# Forty-sixty charge partition and the drain transcapacitance

## Problem

A long-channel n-type input-output transistor, rated at 3.3 V in a 65 nm process, is described by the following model data.

| Quantity | Value | Status |
|---|---|---|
| Width $W$, length $L$ | 40 µm, 1 µm | given |
| Bias $V_{GS}$, $V_{DS}$ | 1.4 V, 3.3 V | given |
| Signal frequency $f$ | 1 GHz | given |
| Oxide thickness $t_{ox}$ | 7 nm | assumed |
| Relative permittivity $\varepsilon_r$ of the oxide | 3.9 | assumed |
| Electron mobility $\mu$ | 300 cm²/(V s) | assumed |
| Threshold voltage $V_T$ | 0.6 V | assumed |

Take strong inversion, the gradual-channel approximation and drift at constant mobility. The depletion charge is fixed, so $V_T$ is constant. In saturation the channel pinches off at the drain, with no change of length. Source and body are grounded. The model is the intrinsic transistor, without overlap capacitances, junction capacitances or series resistances.

1. Find the channel charges assigned to drain and source in saturation.
2. Find $C_{gg}$, $C_{dg}$ and $C_{gd}$.
3. Find the forward transadmittance $y_{21}$ and its phase lag at $f$.
4. Check the quasi-static $y_{21}$ against the time-dependent channel equation.

**Conventions.** Terminal currents are positive inward, and signals vary as $e^{j\omega t}$ with $\omega=2\pi f$. The capacitances are $C_{gg}=\partial Q_G/\partial V_G$ and $C_{kl}=-\partial Q_k/\partial V_l$ for different terminals $k$ and $l$.

## Solution

### Origin of the linear weighting

Let $x$ run from the source ($0$) to the drain ($L$), and let $V(x,t)$ be the channel potential. With $u=V_{GS}-V_T-V$ and $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$, the channel charge per unit length is $\lambda=-WC_{ox}u$. The current $I$, counted from drain toward source, obeys the drift law and continuity:

$$I=-\frac{\mu WC_{ox}}{2}\frac{\partial u^2}{\partial x},\qquad \frac{\partial I}{\partial x}=\frac{\partial\lambda}{\partial t}.\tag{1}$$

The end values of $u$ are $a=V_{GS}-V_T$ at the source and $b=a-V_{DS}$ at the drain. In saturation, $V_{DS}\ge a$, the drain value stays at $b=0$.

Multiply the continuity equation by $x/L$ and integrate by parts. The drain current $i_D=I(L)$ becomes

$$i_D=I_0+\frac{dQ_D}{dt},\qquad Q_D=\int_0^L\frac{x}{L}\,\lambda\,dx,\tag{2}$$

where the drift law gives

$$I_0=\frac1L\int_0^L I\,dx=\frac{\mu WC_{ox}}{2L}(a^2-b^2).$$

The weight $1-x/L$ likewise gives $i_S=-I(0)=-I_0+dQ_S/dt$, with $Q_S=\int_0^L(1-x/L)\lambda\,dx$.

### 1. The charges

Now take the quasi-static premise: the charge profile is the steady one for the instantaneous terminal voltages. A steady current is uniform, so by (1)

$$u^2=a^2-(a^2-b^2)\frac{x}{L}.$$

Changing the integration variable to $u$ and writing $C_0=WLC_{ox}$,

$$Q_D=-\frac{2C_0}{(a^2-b^2)^2}\int_b^a(a^2-u^2)u^2\,du=-\frac{2C_0}{15}\,\frac{2a^3+4a^2b+6ab^2+3b^3}{(a+b)^2}.$$

Exchanging $a$ and $b$ gives $Q_S$. In saturation,

$$\boxed{Q_D=-\tfrac{4}{15}C_0a,\qquad Q_S=-\tfrac{6}{15}C_0a.}\tag{3}$$

The drain thus takes forty percent and the source sixty percent of the total $-\tfrac23C_0a$.

Here $a=0.800\ \mathrm{V}$ is below $V_{DS}$, so the model transistor is saturated, and

$$C_{ox}=\frac{3.9\times 8.85\ \mathrm{pF/m}}{7\ \mathrm{nm}}=4.93\ \mathrm{fF/\mu m^2},$$

$$C_0=40\ \mathrm{\mu m}\times 1\ \mathrm{\mu m}\times 4.93\ \mathrm{fF/\mu m^2}=197\ \mathrm{fF}.$$

Then $C_0a$ = 158 fC, which gives $Q_D$ = **−42.1 fC** and $Q_S$ = **−63.1 fC**.

### 2. The capacitances

Charge neutrality with a fixed depletion charge gives

$$Q_G=-(Q_D+Q_S)+\text{const}=\frac23C_0\,\frac{a^2+ab+b^2}{a+b}+\text{const}.$$

Below saturation $\partial b/\partial V_D=-1$, so

$$C_{gd}=\frac{\partial Q_G}{\partial b}=\frac23C_0\,\frac{b(2a+b)}{(a+b)^2}.$$

This falls to zero at $b=0$ and stays zero in saturation, where the charges no longer depend on $V_D$. They still depend on $V_G$ through $a$, so (3) gives

$$C_{gg}=\tfrac23C_0=132\ \mathrm{fF},\qquad \boxed{C_{dg}=\tfrac4{15}C_0=52.6\ \mathrm{fF},\qquad C_{gd}=0.}$$

A capacitor between gate and drain contributes equally to $C_{dg}$ and $C_{gd}$. Their difference, the transcapacitance, must therefore enter the equivalent circuit as a controlled source.

### 3. The transadmittance

Define $\tau_0=L^2/(\mu a)$. Then

$$\tau_0=\frac{(1\ \mathrm{\mu m})^2}{300\ \mathrm{cm^2/(V\,s)}\times 0.800\ \mathrm{V}}=41.7\ \mathrm{ps},$$

$$g_m=\frac{\partial I_0}{\partial V_G}=\frac{C_0}{\tau_0}=\frac{197\ \mathrm{fF}}{41.7\ \mathrm{ps}}=4.74\ \mathrm{mS}.$$

For a small gate signal $v_g$ at fixed drain voltage, (2) gives

$$y_{21}=\frac{\delta i_D}{v_g}=g_m-j\omega C_{dg}=(4.74-j\,0.331)\ \mathrm{mS}.\tag{4}$$

The reverse transadmittance is $y_{12}=-j\omega C_{gd}=0$. With $\tau=C_{dg}/g_m=\tfrac4{15}\tau_0$ = 11.1 ps, the drain current lags the gate voltage by $\arctan\omega\tau$ = **3.99°**.

### 4. Check without the quasi-static premise

Put $z=1-x/L$, so that the bias profile in saturation is $u_0=a\sqrt z$. For a small perturbation $\delta u$, define $w=u_0\,\delta u$. Linearising (1) gives

$$\frac{d^2w}{dz^2}=\frac{\sigma w}{\sqrt z},\qquad \sigma=j\omega\tau_0,\qquad w(0)=0,\qquad w(1)=av_g.$$

Substituting $w=A\sum_{n\ge0}c_n\sigma^nz^{1+3n/2}$ with $c_0=1$ yields $c_n=4c_{n-1}/[3n(3n+2)]$, and the condition at $z=1$ fixes $A$. The drain signal current is $(\mu WC_{ox}/L)\,w'(0)$ with $w'(0)=A$, so

$$y_{21}=\frac{g_m}{\sum_n c_n\sigma^n}=\frac{g_m}{1+\frac4{15}\sigma+\frac1{45}\sigma^2+\dots}.\tag{5}$$

To first order this is $g_m(1-\tfrac4{15}\sigma)=g_m-j\omega C_{dg}$. Equation (4) is therefore the expansion of (5) to first order in $\omega\tau_0$. At the given frequency $\omega\tau_0$ = 0.262, and the summed series gives a lag of 4.00°. The complex value (4) differs from (5) by 0.34 percent of the magnitude of (5).

Up to what frequency does the quasi-static premise give the right phase? The plot shows the lag of $y_{21}$ from (4) and from (5) against $f$, with the bias held fixed so that $\tau_0$ = 41.7 ps. The two curves nearly coincide up to $\omega\tau_0=1$, or $f$ = 3.8 GHz, well above the given 1 GHz; at higher frequencies the quasi-static form increasingly underestimates the lag.

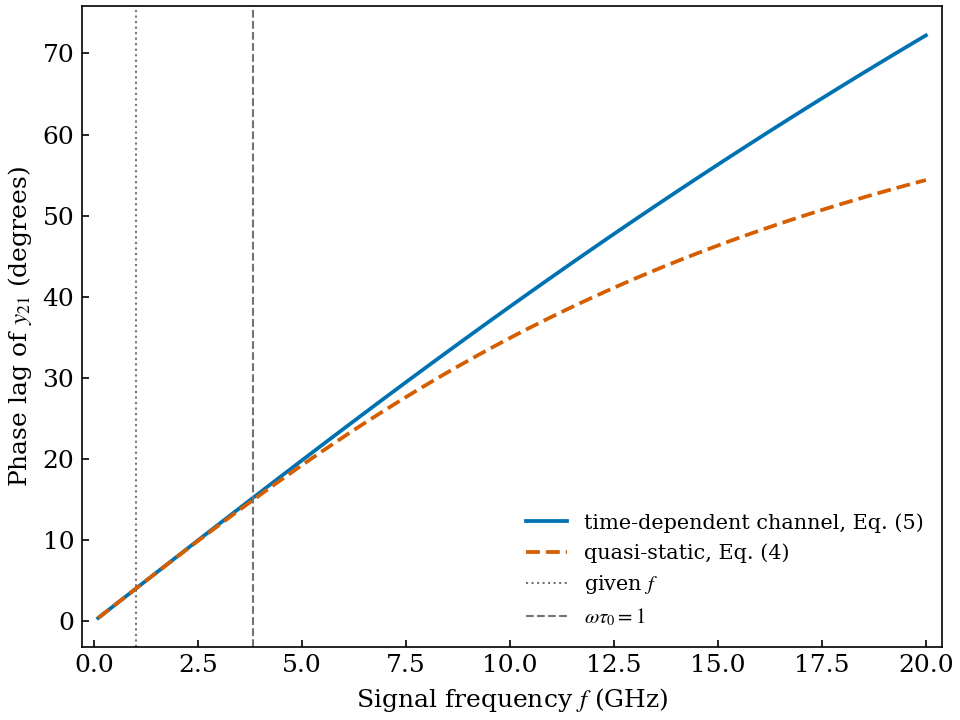

